# Leading CPSD(T) energy in a three-level model

## Problem

Cluster perturbation theory CPSD(T) expands the coupled cluster energy with singles, doubles and triples (CCSDT, the target) about that with singles and doubles (CCSD, the parent). Singles and doubles form the parent space, triples the auxiliary space.

A model has three orthonormal states: a reference $|0\rangle$, a parent state $|P\rangle$ standing for a double excitation, and an auxiliary state $|A\rangle$ standing for a triple. In this basis $H=F+\Phi$, with

$$F=\begin{pmatrix}0&0&0\\0&\varepsilon_P&0\\0&0&\varepsilon_A\end{pmatrix},\qquad \Phi=\begin{pmatrix}0&g&0\\g&u&v\\0&v&w\end{pmatrix}.$$

The excitation operators are $\tau_P=|P\rangle\langle0|$ and $\tau_A=|A\rangle\langle0|$. All parameters are assumed model values: $\varepsilon_P$ = 10 eV, $u$ = −2 eV, $g$ = 3 eV, $w$ = −3 eV, auxiliary gap $\varepsilon_A$ = 16 eV and coupling $v$ = 2 eV.

1. Derive the leading CPSD(T) energy correction for a general electronic Hamiltonian.
2. Show that it equals the Lagrangian CCSD(T-2) energy and that each order is extensive.
3. Evaluate it for the model, and for two noninteracting copies.
4. Find the next order and compare with the lowest eigenvalue of $H$. Repeat for the assumed gaps 12 and 32 eV and the assumed couplings 0.5 and 4 eV, changing one parameter at a time.

## Solution

### 1. The series

**Premises.** $|0\rangle$ is the canonical Hartree–Fock determinant, $F$ the Fock operator and $\Phi=H-F$ an operator of at most two-body rank. The excitation operators commute and obey

$$|\mu\rangle=\tau_\mu|0\rangle,\qquad \langle0|\tau_\mu=0,\qquad [F,\tau_\mu]=\varepsilon_\mu\tau_\mu ,$$

where $\varepsilon_\mu$ is the orbital energy difference. Indexes $p,q$ run over singles and doubles, $a$ over triples. Write $O^T=e^{-T}Oe^{T}$. The parent operator $T=\sum_pt_p\tau_p$ solves $\langle p|H^T|0\rangle=0$ and gives $E_{\rm par}=\langle0|H^T|0\rangle$. Define the parent Jacobian and the energy gradient,

$$J_{pq}=\langle p|[H^T,\tau_q]|0\rangle,\qquad \eta_q=\langle0|[\Phi^T,\tau_q]|0\rangle .$$

Assume that $J$ is invertible and every $\varepsilon_a\neq0$.

**Target equations.** The target operator is $T+\delta T$, with $\delta T=\sum_\mu\delta t_\mu\tau_\mu=\delta T_1+\delta T_2+\delta T_3$ split by excitation rank. It satisfies

$$\langle\mu|e^{-\delta T}H^Te^{\delta T}|0\rangle=0,\qquad \mu=p,a .$$

Since $[F,\delta T]$ commutes with $\delta T$, the Fock operator gives no nonlinear terms. Collect the terms of second and higher degree in $\delta T$ as

$$R_\mu=\langle\mu|\,e^{-\delta T}\Phi^Te^{\delta T}-\Phi^T-[\Phi^T,\delta T]\,|0\rangle .$$

**Partition.** The zeroth-order Jacobian is $J$ in the parent block and the diagonal $\varepsilon_a$ in the auxiliary block. Each remaining term contains $\Phi^T$ and receives an order parameter $z$, with the target at $z=1$:

$$\sum_qJ_{pq}\,\delta t_q+z\Big\{\langle p|[\Phi^T,\delta T_3]|0\rangle+R_p\Big\}=0,\tag{1}$$

$$\varepsilon_a\,\delta t_a+z\Big\{\langle a|\Phi^T|0\rangle+\langle a|[\Phi^T,\delta T]|0\rangle+R_a\Big\}=0,\tag{2}$$

$$E(z)=E_{\rm par}+z\Big\{\sum_p\eta_p\,\delta t_p+R_0\Big\}.\tag{3}$$

Equation (1) has no constant term because $T$ solves the parent equations. A two-body $\Phi$ does not connect $\langle0|$ to triple or higher excitations. Hence $\delta T_3$ is absent from (3), and $R_0=\tfrac12\langle0|\Phi\,\delta T_1^2|0\rangle$.

**Orders.** Insert $\delta T=\sum_{n\ge1}z^n\delta T^{(n)}$ and $E(z)=E_{\rm par}+\sum_{n\ge1}z^nE^{(n)}$. Equations (1) and (2) fix each order uniquely from the lower ones. At first order,

$$\delta t_p^{(1)}=0,\qquad \delta t_a^{(1)}=-\frac{\langle a|\Phi^T|0\rangle}{\varepsilon_a}.\tag{4}$$

Because $zR_p=O(z^3)$, the second order of (1) is

$$\delta t_p^{(2)}=-\sum_q(J^{-1})_{pq}\,b_q,\qquad b_q=\langle q|[\Phi^T,\delta T_3^{(1)}]|0\rangle .\tag{5}$$

The parent amplitudes start at $z^2$, so $zR_0=O(z^5)$. With $\eta$ a row and $b$ a column, (3) gives

$$\boxed{E^{(1)}=E^{(2)}=0,\qquad E^{(3)}=\sum_p\eta_p\,\delta t_p^{(2)}=-\eta J^{-1}b.}\tag{6}$$

### 2. Lagrangian form and extensivity

The CCSD multipliers make the parent Lagrangian $\langle0|H^T|0\rangle+\sum_p\lambda_p\langle p|H^T|0\rangle$ stationary in the $t_q$, which means $\lambda J=-\eta$. Equation (6) becomes

$$E^{(3)}=\lambda b=\sum_p\lambda_p\langle p|[\Phi^T,\delta T_3^{(1)}]|0\rangle .\tag{7}$$

To identify this term, set $z=1$ and add $\lambda_p$ times (1), summed over $p$, to (3). The terms linear in $\delta t_p$ cancel:

$$E=E_{\rm par}+\sum_p\lambda_p\langle p|[\Phi^T,\delta T_3]|0\rangle+R_0+\sum_p\lambda_pR_p .$$

The Lagrangian series counts $\lambda$ as zeroth order and $\Phi^T$ as first order. The $R$ terms are then of at least third order. The second-order term, which defines the CCSD(T-2) energy, is (7). In CPSD(T) the same quantity is of third order because $\eta$ carries a factor $z$ in (3).

Extensivity means additivity over noninteracting fragments $X$ and $Y$. Take orbitals localized on the fragments, $F=F_X+F_Y$, $\Phi=\Phi_X+\Phi_Y$ and $T=T_X+T_Y$. Try $\delta T=\delta T_X+\delta T_Y$.

Operators of different fragments commute, so every transformed operator and commutator splits into an $X$ part and a $Y$ part. Rows of (1) and (2) whose excitation involves both fragments then vanish identically. The other rows are the equations of the separate fragments. By uniqueness this sum is the series solution, and (3) gives

$$E^{(n)}_{XY}=E^{(n)}_X+E^{(n)}_Y\quad\text{for each }n .$$

### 3. The model

Products of $\tau_P$ and $\tau_A$ vanish, $[F,\tau_\mu]=\varepsilon_\mu\tau_\mu$ and $\langle0|\Phi|A\rangle=0$, so the derivation applies with $R_0=0$.

With $T=t\tau_P$ we have $e^{\pm T}=1\pm t\tau_P$. Put $D=\varepsilon_P+u$ = 8 eV. The parent equation and energy are

$$g+Dt-gt^2=0,\qquad E_{\rm par}=gt .$$

For $D>0$, take the root that vanishes as $g\to0$:

$$t=\frac{D-\sqrt{D^2+4g^2}}{2g},\qquad J=D-2gt=\sqrt{D^2+4g^2}.$$

The remaining matrix elements are

$$\eta=g,\qquad \langle A|\Phi^T|0\rangle=vt,\qquad \langle P|[\Phi^T,\tau_A]|0\rangle=v .$$

Thus $J$ = 10 eV, $t$ = −0.333, $E_{\rm par}$ = −1 eV and $\lambda=-g/J$ = −0.300. Amplitudes and multipliers are pure numbers. Equations (4)–(6) give

- $\delta t_A^{(1)}=-vt/\varepsilon_A$ = −(2 eV)(−0.333)/(16 eV) = 0.0417,
- $b=v\,\delta t_A^{(1)}$ = (2 eV)(0.0417) = 0.0833 eV,
- $\delta t_P^{(2)}=-b/J$ = −(0.0833 eV)/(10 eV) = −0.00833,
- $E^{(3)}=g\,\delta t_P^{(2)}$ = (3 eV)(−0.00833) = **−25 meV**.

The Lagrangian form (7) gives $\lambda b$ = (−0.300)(0.0833 eV) = −25 meV. By additivity, two noninteracting copies have $E^{(3)}$ = −50 meV.

For a closed form, use $4g^2=J^2-D^2$, which gives $t^2=(J-D)/(J+D)$. Then

$$E^{(3)}=\frac{gt\,v^2}{J\varepsilon_A}=-W\frac{v^2}{\varepsilon_A},\qquad W=\lambda t=\frac{J-D}{2J}=\frac{t^2}{1+t^2}.\tag{8}$$

Here $W$ = 0.100 is the weight of $|P\rangle$ in the normalized parent state. For $\varepsilon_A>0$ the correction lowers the energy, quadratically in the coupling and inversely with the gap.

### 4. Gap and coupling

Write $x=\delta t_P$ and $y=\delta t_A$. In the model, (1)–(3) read

$$Jx+z\,(vy-gx^2)=0,$$

$$\varepsilon_Ay+z\,\big[v(t+x)+(w-gt)\,y-gxy\big]=0,$$

$$E(z)=E_{\rm par}+z\,gx .$$

Define $\kappa=(w-E_{\rm par})/\varepsilon_A$ = −0.125. Since $x^{(1)}=0$, the next orders are $y^{(2)}=-\kappa\,y^{(1)}$ and $x^{(3)}=-vy^{(2)}/J=-\kappa\,x^{(2)}$. Therefore $E^{(4)}=-\kappa E^{(3)}$ = −3.125 meV.

At $z=1$ the target state is $|0\rangle+(t+x)|P\rangle+y|A\rangle$. The projections cover the whole model space, so the target equations are the eigenvalue problem of $H$, with characteristic equation

$$(E^2-DE-g^2)(\varepsilon_A+w-E)+v^2E=0 .$$

Let $E_0$ be its lowest root and $\Delta E=E_0-E_{\rm par}$. The parent quantities do not depend on $\varepsilon_A$ or $v$, so (8) and $E^{(4)}=-\kappa E^{(3)}$ apply to each row with the same $W$.

| $\varepsilon_A$ (eV) | $v$ (eV) | $E^{(3)}$ (meV) | $E^{(3)}+E^{(4)}$ (meV) | $\Delta E$ (meV) | $E^{(3)}/\Delta E$ |
|---|---|---|---|---|---|
| 16 | 2 | −25 | −28.1 | −29.3 | 0.854 |
| 12 | 2 | −33.3 | −38.9 | −41.3 | 0.807 |
| 32 | 2 | −12.5 | −13.3 | −13.5 | 0.927 |
| 16 | 0.5 | −1.56 | −1.76 | −1.79 | 0.874 |
| 16 | 4 | −100 | −112 | −126 | 0.794 |

In each row, adding $E^{(4)}$ brings the result closer to $\Delta E$. Over these rows the fraction recovered at third order rises with the gap and falls with the coupling.

For weak coupling, $y=O(v)$ and $x=O(v^2)$. The auxiliary equation gives $y=-zvt/[\varepsilon_A(1+z\kappa)]+O(v^3)$, and the parent equation then gives

$$E(z)-E_{\rm par}=\frac{z^3E^{(3)}}{1+z\kappa}+O(v^4).$$

The $v^2$ part of the series is geometric and converges at $z=1$ for $|\kappa|<1$. For $\varepsilon_A>0$ and $\kappa>-1$, the level $\varepsilon_A+w$ lies above $E_{\rm par}$, so this branch is the lowest eigenvalue at small $v$. As $v\to0$, the fraction $E^{(3)}/\Delta E$ therefore tends to $1+\kappa$, which is 0.875 at the gap of 16 eV.

How much of the exact shift $\Delta E$ does the leading correction recover as the gap changes? With $\varepsilon_P$, $u$, $g$ and $w$ held fixed, the plot shows that $E^{(3)}/\Delta E$ rises with $\varepsilon_A$ but stays below the weak-coupling limit $1+\kappa$, further below at $v$ = 4 eV than at $v$ = 2 eV. Adding $E^{(4)}$, shown for $v$ = 2 eV, recovers more than half of the remainder at every plotted gap.

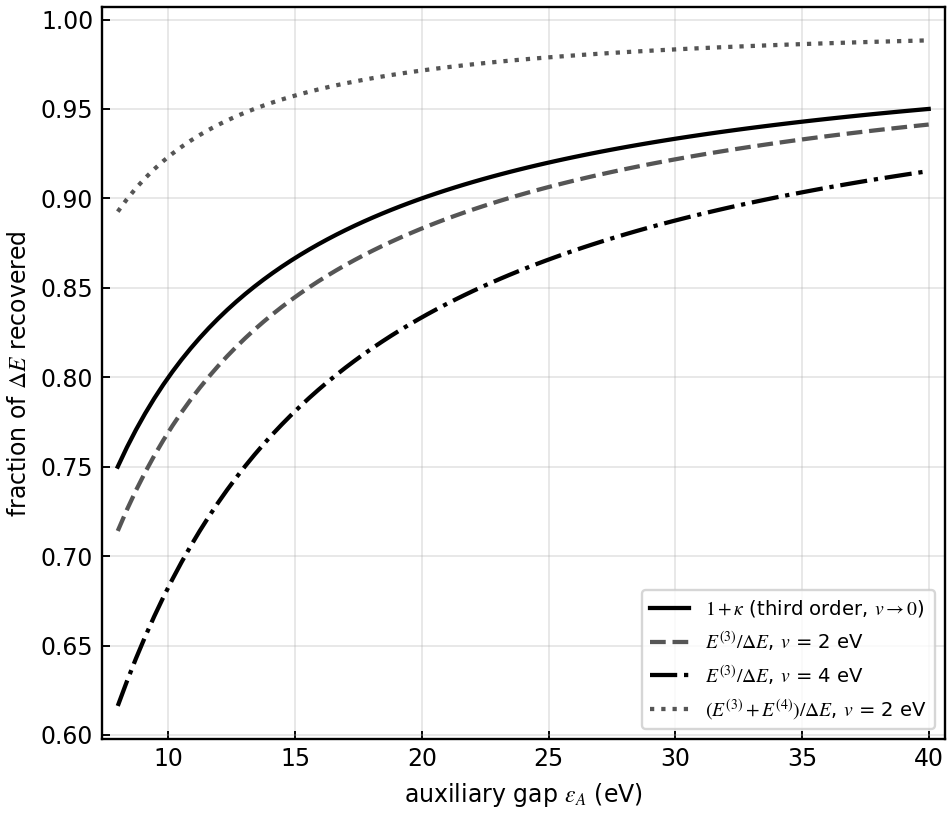

